# Leaning spacers: finding the tilt from the printed lines

**Student:** I have widths from a spacer-patterned grating with a final pitch of 20 nm, and I suspect that the spacers leaned before the etch. Can I find out by how much?

**Lecturer:** Let's see what the data allow. These values are made for the exercise and rounded as data are.

| Quantity | Symbol | Reading (nm) |
|---|---|---|
| Mandrel width, before spacer deposition | $M$ | 11.2 |
| Printed line width, mean of the two lines of a pair | $L$ | 10.1 |
| Printed core space, where the mandrel stood | $C$ | 9.2 |
| Printed outer space, between neighbouring pairs | $G$ | 10.7 |

Each reading has an independent random error with standard deviation $\sigma=$ 0.1 nm, rounding included. The pairs repeat at $2p$, with $p$ the final pitch, taken without error. We want the spacer's foot width $w$ and its inward tip shift $d$.

**Student:** A leaning spacer is as thick as an upright one. Why should the line change its width at all?

**Lecturer:** Because a vertical etch sees the shadow. Put $x=0$ at the outer edge of the foot and let $x$ grow towards the core. At height $z$ the spacer fills the interval from $u(z)$ to $u(z)+w$. The shift $u$ is continuous, lies between $0$ and $d$, is zero at the foot and reaches $d$ at the tip. In an ideal etch the spacer isn't consumed and the edges transfer without bias, so every point with spacer material anywhere above it is protected.

The foot protects $0\le x\le w$. For any $x$ between $w$ and $w+d$ there is a height where $u(z)=x-w$, so the spacer's inner face stands above that point. No material lies outside these two ranges. The printed line therefore runs from $0$ to $w+d$: it is wider by $d$, and its centre moves inward by $d/2$.

**Student:** But the spacer leans away from the outer space. That space should grow.

**Lecturer:** The tip leaves, the foot stays, and the foot still casts its shadow. The outer edge remains at $x=0$. On the core side both inner edges advance by $d$. Let $m$ be the true mandrel width, which is also the distance between the inner edges of the feet. With equal leans and $m>2d$, the model is

$$
L=w+d,\qquad C=m-2d,\qquad G=2p-m-2w .
$$

## Three readings, three unknowns?

**Student:** Then I don't need the mandrel. I have $L$, $C$ and $G$ for three unknowns $m$, $w$ and $d$.

**Lecturer:** Add up one repeat of the pattern.

**Student:** $2L+C+G=2w+2d+m-2d+2p-m-2w=2p$. All the unknowns drop out.

**Lecturer:** So the three readings carry two independent pieces of information. You can see the loss directly. For any $\delta$, replace

$$
m\to m+2\delta,\qquad w\to w-\delta,\qquad d\to d+\delta .
$$

$L$, $C$ and $G$ all stay as they were. A wider mandrel with thinner spacers that lean more prints the same pattern. The mandrel reading $M=m$ breaks the tie.

**Student:** Fine, then $d=(M-C)/2$, and I'm done. That gives 1.00 nm.

**Lecturer:** That is a legitimate estimate, but it ignores what the sum rule says about the error in $C$. Form the closure error

$$
r=2L+C+G-2p .
$$

Here $r=$ 0.10 nm. Its standard deviation is $\sqrt{4+1+1}\,\sigma=\sqrt6\,\sigma=$ 0.24 nm, so the readings close within one standard deviation.

Now make the smallest corrections, in the sense of least squares, that remove $r$. Subtract $e_L,e_C,e_G$ from the readings, with $2e_L+e_C+e_G=r$. Minimising $e_L^2+e_C^2+e_G^2$ under this condition makes the corrections proportional to the coefficients $2,1,1$:

$$
e_L=\frac r3,\qquad e_C=e_G=\frac r6 .
$$

**Student:** And $M$?

**Lecturer:** It doesn't enter the sum rule. Once the other three satisfy that rule, some $m$, $w$ and $d$ reproduce all four values, so $M$ needs no correction. With hats for fitted values, $\hat C=C-r/6$, $\hat G=G-r/6$ and $\hat m=M$. The model then gives

$$
\hat d=\frac{M-\hat C}{2},\qquad
\hat w=\frac{2p-M-\hat G}{2}.
$$

The numbers are $\hat d=$ 1.01 nm and $\hat w=$ 9.06 nm.

## How the errors carry through

**Student:** You corrected the readings with each other. Their errors are no longer independent, so how do you get an error bar?

**Lecturer:** Go back to the raw readings, whose errors are independent. Insert $r$ and collect terms:

$$
\hat d=\frac M2+\frac L6-\frac{5C}{12}+\frac G{12}-\frac p6,
$$

$$
\hat w=-\frac M2+\frac L6+\frac C{12}-\frac{5G}{12}+\frac{5p}{6}.
$$

The variance is $\sigma^2$ times the sum of the squared coefficients of the readings:

$$
\operatorname{var}\hat d=\operatorname{var}\hat w
=\left(\frac14+\frac1{36}+\frac{25}{144}+\frac1{144}\right)\sigma^2
=\frac{11}{24}\sigma^2 .
$$

Each random error is thus 0.068 nm. Your estimate $(M-C)/2$ has variance $\sigma^2/2$, so the closure rule has bought a small reduction.

**Student:** If I add $\hat w$ and $\hat d$ to get the line width, do I add the two variances?

**Lecturer:** No, because they share the readings. Multiply the coefficients pairwise:

$$
\operatorname{cov}(\hat w,\hat d)
=\left(-\frac14+\frac1{36}-\frac5{144}-\frac5{144}\right)\sigma^2
=-\frac7{24}\sigma^2 .
$$

The variance of $\hat w+\hat d$ is then $(11+11-14)\sigma^2/24=\sigma^2/3$. The sum is known better than either part: an error that makes the foot too thin tends to make the lean too large.

**Student:** The closure is good, so at least the edge detection must be right.

**Lecturer:** Test that claim. Suppose every solid feature reads too wide by $b$ and every space too narrow by $b$. What happens to $r$?

**Student:** $2b-b-b=0$. Nothing happens. So closure can't see it?

**Lecturer:** It can't, and the full fit can't either. The shifts in $M,L,C,G$ are $b,b,-b,-b$. The model produces the same shifts if $m$ and $d$ both grow by $b$ while $w$ stays put. The whole bias goes into the lean:

$$
\hat d\to\hat d+b,\qquad \hat w\to\hat w .
$$

Take $b$ to have zero mean, an assumed standard deviation $s_b=$ 0.1 nm, and no correlation with the random errors. Then

$$
s_d=\sqrt{\frac{11}{24}\sigma^2+s_b^2},\qquad
s_w=\sqrt{\frac{11}{24}}\,\sigma .
$$

This gives $s_d=$ 0.12 nm and $s_w=$ 0.07 nm. More repeats lower $\sigma$, but they leave $s_b$ where it is.

**Student:** You put in an inward lean from the start. Perhaps the spacers leaned outward.

**Lecturer:** Then the inner edges of the feet would bound the core space, and the model would say $C=m$. The fitted difference $M-\hat C=2\hat d$ would have to vanish within its error $2s_d$. It lies 8.3 standard errors from zero, on the side that an inward lean predicts.

## What the lean does to the pitch

**Student:** I could have skipped all this. Upright spacers give equal spaces, and the lean takes $2d$ from the core. So $d=(G-C)/2$, which is 0.75 nm, and the bias $b$ even cancels.

**Lecturer:** The cancellation is real. The premise is the trouble. Write the two centre-to-centre distances, across the core and across the outer space:

$$
p_{\rm c}=L+C=m+w-d,\qquad
p_{\rm o}=L+G=2p-m-w+d .
$$

Define pitch walking as $q=p_{\rm o}-p_{\rm c}$. Then

$$
q=G-C=2(p-m-w)+2d .
$$

If $m+w=p$, the two pitches are $p-d$ and $p+d$, and $q=2d$. Your shortcut assumes that condition. The data let us check it.

**Student:** With the fitted values, $2(p-\hat m-\hat w)=\hat G-M$.

**Lecturer:** Right, and the parts are:

| Contribution to $q$ | Value (nm) |
|---|---|
| Mandrel and foot widths, $\hat G-M$ | -0.52 |
| Lean, $2\hat d=M-\hat C$ | 2.02 |
| Sum, $G-C$ | 1.50 |

The first part is negative and hides some of the lean. That is why your shortcut came out low.

Pitch walking $q$ is plotted here against the tip shift $d$ at $p=$ 20 nm, once with the widths held at $\hat m=$ 11.2 nm and $\hat w=$ 9.06 nm, and once with your condition $m+w=p$. The two lines are parallel, and the fitted one lies lower. It therefore reaches the measured $G-C$ only at $d=$ 1.01 nm, while yours gets there at 0.75 nm.

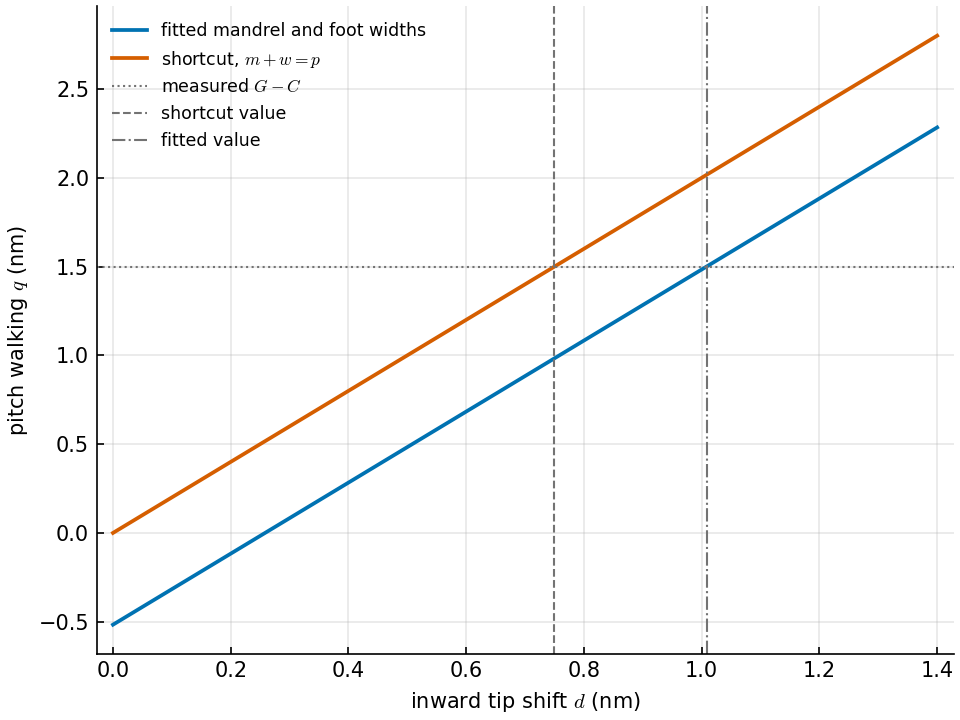

**Student:** Could that first part be an error in the readings?

**Lecturer:** It has the same error as the second. Its random variance is $(1+5/6)\sigma^2=11\sigma^2/6$, since the fit reduces the variance of $\hat G$ to $5\sigma^2/6$, and a bias $b$ shifts it by $-2b$. Its standard error is therefore $2s_d=$ 0.24 nm, and its size is 2.1 times that. The evidence for it is weaker than the evidence for the lean.

**Student:** So if I straighten the spacers and change nothing else, the pitch walking disappears?

**Lecturer:** Set $d=0$ and keep $\hat m$ and $\hat w$. The lines would print at 9.06 nm, the core space at 11.2 nm and the outer space at 10.68 nm. The fitted pitch walking would change sign, to -0.52 nm. To remove it as well, you need $m+w=p$, so at the fitted foot width the mandrel would have to be 10.94 nm wide.

**Student:** Then my answer is an inward tip shift of 1.01 ± 0.12 nm and a foot width of 9.06 ± 0.07 nm, one standard deviation each.

**Lecturer:** Yes, under the premises we used: equal inward leans, feet that stay where the mandrel's sidewalls were, and an ideal vertical etch.